# Following one energy level around a lopsided ring

A particle hops on a model ring of $N=5$ sites with unequal site energies $V_n$. Hopping has strength $te^{h}$ one way round and $te^{-h}$ the other. Only complete circuits feel $h$, so the energies $E$ solve $P(E)=2\cosh Nh-2$, where $P$ is the product of the distances $(E-E_k)/t$ to the five levels $E_k$ at $h=0$. The examiner picks the level that starts just above zero energy.

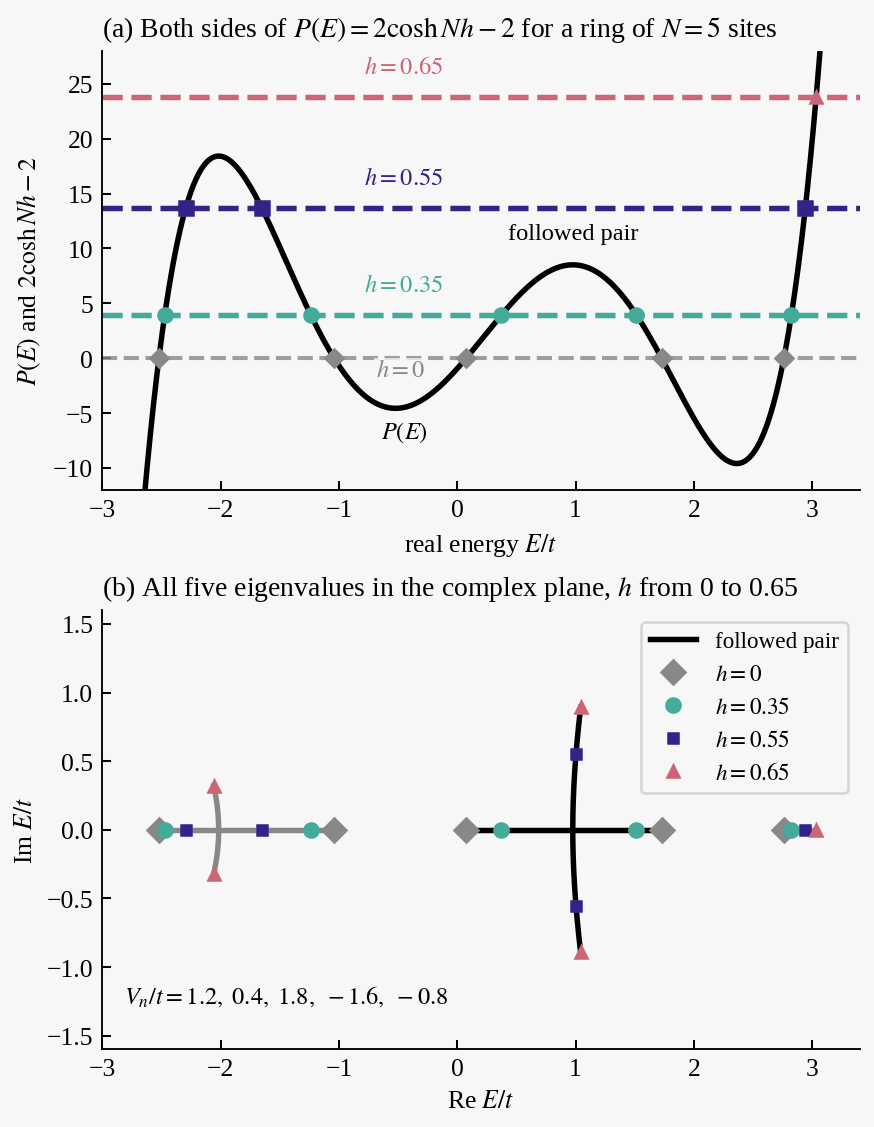

**Examiner:** Raise $h$ from zero. Where does our level go?

**Student:** In panel (a) the dashed line rises, so our level climbs the left flank of the middle hill. Its partner climbs the right flank. They meet at the crest.

**Examiner:** At what $h$?

**Student:** I read the crest as 8.5. Then $\cosh 5h=1+8.5/2=5.25$, so $5h\approx2.34$ and $h\approx0.47$.

**Examiner:** And beyond that?

**Student:** No real solution remains there. In panel (b) the two turn off the axis as a conjugate pair. With time dependence $e^{-iE\tau/\hbar}$, the upper one grows and the lower one decays. Which of them was ours can't be said, because they coincided at the meeting point.

**Examiner:** Does the pair on the far left leave the axis before ours or after?

**Student:** Before. Its grey diamonds are slightly closer together, so those levels have less distance to cover.

**Examiner:** Count the dark blue squares on each hill in panel (a).

**Student:** Then the left pair is still real when ours has already gone. It leaves after ours. The height of the hill decides, not its width.

**Examiner:** Why is the narrower hill the higher one?

**Student:** $P$ multiplies the distances to all five levels. The left crest is far from the three upper levels, while ours has neighbours on both sides. Those distant levels more than make up for the narrower gap.

**Examiner:** Which level never leaves?

**Student:** The one at the far right. Its flank has no crest, so every dashed line, however high, cuts it once.